Break-even layer count for horizontal-capacitor DRAM

Student: A stack of N memory cells has N bits on one footprint. Doesn't it beat a planar array as soon as N reaches 2?

Lecturer: That would follow if one stacked cell had the footprint of one planar cell. Here the capacitor lies on its side, so its length is paid for in chip area. The claim to prove is that the stack wins if and only if

N > w (Lc + L0)/(6F²), with Lc = Cs ln(r2/r1)/(2πε).

Student: Define the letters first.

Lecturer: Cs is the storage capacitance of each cell. The capacitor is coaxial: the inner electrode has outer radius r1, the outer electrode has inner radius r2 > r1, and an oxide of absolute permittivity ε = εr ε0 fills the gap. Lc is the capacitor's length and L0 the length of transistor plus contact, both along the same horizontal axis. The lateral pitch w is measured in the chip plane, across that axis. F is the half-pitch of the planar array, whose cell covers 6F². "Wins" means less cell area per bit, with peripheral area left out on both sides.

Student: And the numbers?

Lecturer: The target is Cs = 5 fF, against a planar cell with F = 12 nm. For the zirconium oxide capacitor I use a model dielectric of assumed relative permittivity εr = 35. The assumed geometry is r1 = 20 nm, r2 = 26 nm, w = 70 nm and L0 = 150 nm. The layer counts that follow belong to this model.

Student: Does the pitch even hold the capacitor?

Lecturer: The oxide's outer diameter is 2r2 = 52 nm, which leaves 18 nm of the pitch for the outer electrode and isolation.

FIRST DERIVATION: GAUSS'S LAW, THEN AREA PER BIT

Lecturer: Put charge Q on the inner electrode and −Q on the outer one. Take the field as radial and the same all along Lc. Gauss's law on a cylinder of radius r, with r1 < r < r2, gives

ε E(r) · 2πr Lc = Q, so E(r) = Q/(2πε Lc r).

The voltage between the electrodes is the integral of E from r1 to r2:

V = Q ln(r2/r1)/(2πε Lc).

Setting Q/V = Cs and solving for the length,

Lc = Cs ln(r2/r1)/(2πε).

Student: Why the logarithm? I could unroll the oxide into a flat sheet of width 2πr1 and thickness r2 − r1.

Lecturer: Your sheet needs the length Cs (r2 − r1)/(2πε r1). With x = (r2 − r1)/r1, you have x where the coaxial result has ln(1 + x). Since ln(1 + x) is the integral of 1/(1 + s) from s = 0 to x, and the integrand is below 1 for s > 0, ln(1 + x) < x. Your sheet therefore asks for too much length: 770 nm instead of 674 nm.

Student: Fine. Now the area.

Lecturer: One cell covers w (Lc + L0). The N cells lie directly above one another, so the whole stack covers that same area, and each bit is charged w (Lc + L0)/N. The stack wins when

w (Lc + L0)/N < 6F².

Multiplying by N and dividing by 6F², both positive, gives

N > N*, where N* = w (Lc + L0)/(6F²).

At N = N* the two arrays tie. In the model N* = 66.7, so the smallest winning whole number is 67. With that many layers a bit costs 861 nm², against 864 nm² for the planar cell. With one layer fewer it costs 874 nm², and the stack loses.

The stack's area per bit falls as layers are added and drops below the planar cell's constant area only beyond N* = 66.7. The curve is w (Lc + L0)/N against N, with Cs = 5 fF, εr = 35, r1 = 20 nm, r2 = 26 nm, w = 70 nm and L0 = 150 nm held fixed; the horizontal line is 6F² for F = 12 nm.

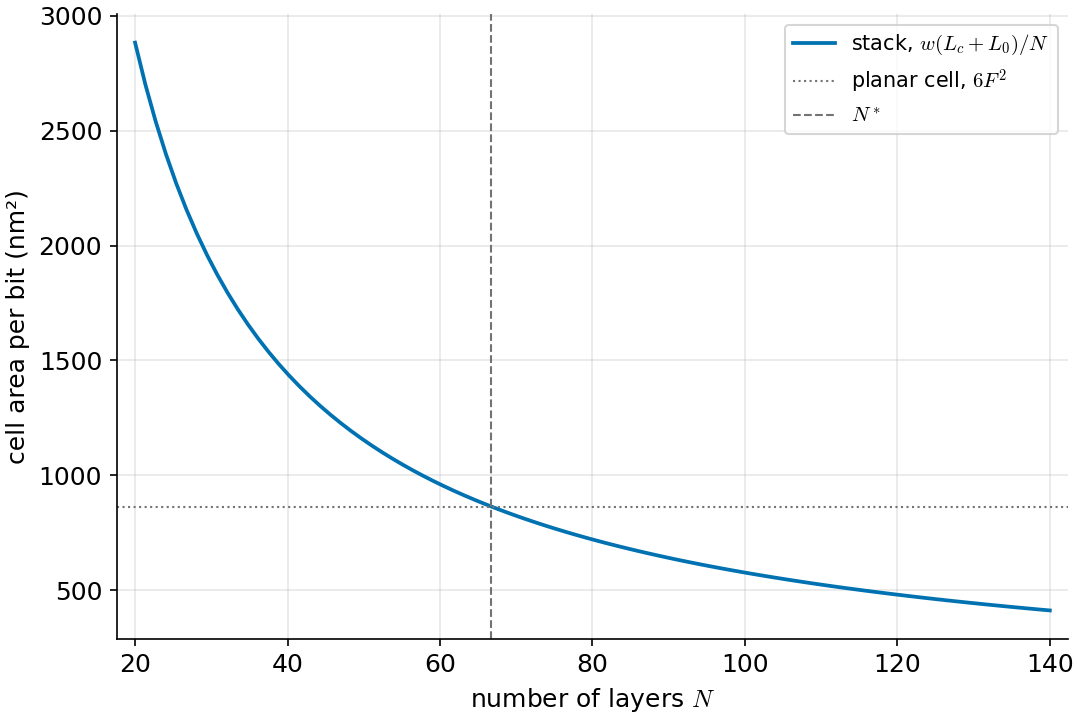

Student: Where is the layer thickness?

Lecturer: It adds height, and the comparison counts projected area. It drops out as long as the N layers can be built with the same w, Lc and L0.

SECOND DERIVATION: FIELD ENERGY, THEN A CAPACITANCE BUDGET

Student: You assumed a radial field. Can you get there without that?

Lecturer: Yes, and I'll also turn the question round. Give the stack exactly the area of N planar cells and ask how much capacitance each of its cells can hold.

Start with the capacitance per unit length, C′. Hold the inner electrode at V and the outer one at 0. In a cross-section, let the trial potential φ depend on r and the angle θ. Its field energy per unit length is

W = (ε/2) ∫∫ [(∂φ/∂r)² + (1/r²)(∂φ/∂θ)²] r dr dθ.

Substitute u = ln(r/r1), which runs from 0 to U = ln(r2/r1). Then ∂φ/∂r = (1/r) ∂φ/∂u and r dr = r² du, so the factors of r cancel:

W = (ε/2) ∫∫ [(∂φ/∂u)² + (∂φ/∂θ)²] du dθ.

This is the energy of a flat capacitor of width 2π and gap U.

Student: You still have to know φ.

Lecturer: A bound is enough. At each θ the potential falls by V across the gap, so the Cauchy–Schwarz inequality gives

V² = (∫ ∂φ/∂u du)² ≤ U ∫ (∂φ/∂u)² du.

Integrate over θ and drop the nonnegative term (∂φ/∂θ)²:

W ≥ (ε/2) · 2π V²/U = πε V²/U.

The choice φ = V(1 − u/U) meets the electrode conditions and reaches the bound. By Dirichlet's principle, the electrostatic potential minimises W at fixed electrode potentials, and the minimum equals C′V²/2. Hence

C′ = 2πε/ln(r2/r1).

The radial field has come out as a result, because the minimising φ does not depend on θ.

Student: Now spend the area.

Lecturer: N planar cells cover 6NF². At pitch w, that area allows a stack of length 6NF²/w. The transistor and contact take L0. If anything remains, each cell can hold

C(N) = C′ (6NF²/w − L0).

If nothing remains, there is no capacitor and the stack fails.

Student: Holding more than Cs isn't the same as using less area.

Lecturer: The two are equivalent. If C(N) > Cs, shorten the capacitor until it holds Cs, and the stack then covers less than 6NF². Conversely, if a stack with capacitance Cs covers less than 6NF², lengthen it to fill that area, and its capacitance rises above Cs. So the stack wins if and only if

C′ (6NF²/w − L0) > Cs.

Divide by C′, add L0 and multiply by w/(6F²):

N > w (Cs/C′ + L0)/(6F²).

Since Cs/C′ = Cs ln(r2/r1)/(2πε) = Lc, this is the first result again. In the model, 67 layers allow 5.02 fF per cell, and one layer fewer allows 4.93 fF. The target of 5 fF lies between them.

TWO OBJECTIONS

Student: If the permittivity were halved, would the break-even count double?

Lecturer: Lc would double, but L0 would stay. N* would be multiplied by (2Lc + L0)/(Lc + L0), which is below 2 because L0 > 0. In the model N* rises from 66.7 to 121, a factor of 1.82.

Student: And peripheral area must push the count up.

Lecturer: That depends on both arrays. Let each stack carry an extra area A that does not depend on N, and let each planar bit carry an extra area a > 0. The condition becomes

N > [w (Lc + L0) + A]/(6F² + a).

Subtracting N* from the new threshold leaves (A − aN*)/(6F² + a). The threshold therefore rises if A > aN* and falls if A < aN*.

WHAT EACH ROUTE ASSUMES

Student: So what did each derivation rest on?

Lecturer: Both assume a linear oxide of uniform, positive permittivity without free charge, perfectly conducting coaxial electrodes, and no contribution from the capacitor's ends. Both give all layers the same w, L0, r1 and r2, put one bit in each cell, let the stacked cells share one footprint, and leave out peripheral area in the main result.

The first route also takes the field to be radial and uniform along the axis, which turns Gauss's law into an equation for E(r). It fixes the capacitance at Cs and compares areas.

The second route takes the potential to be uniform along the axis, but lets it vary with angle. It uses Dirichlet's principle in place of Gauss's law. It fixes the area at 6NF² and compares capacitances, which requires that the capacitor's length can be adjusted continuously and that its capacitance grows with length. The formula C′ (length) supplies that growth, since C′ is positive.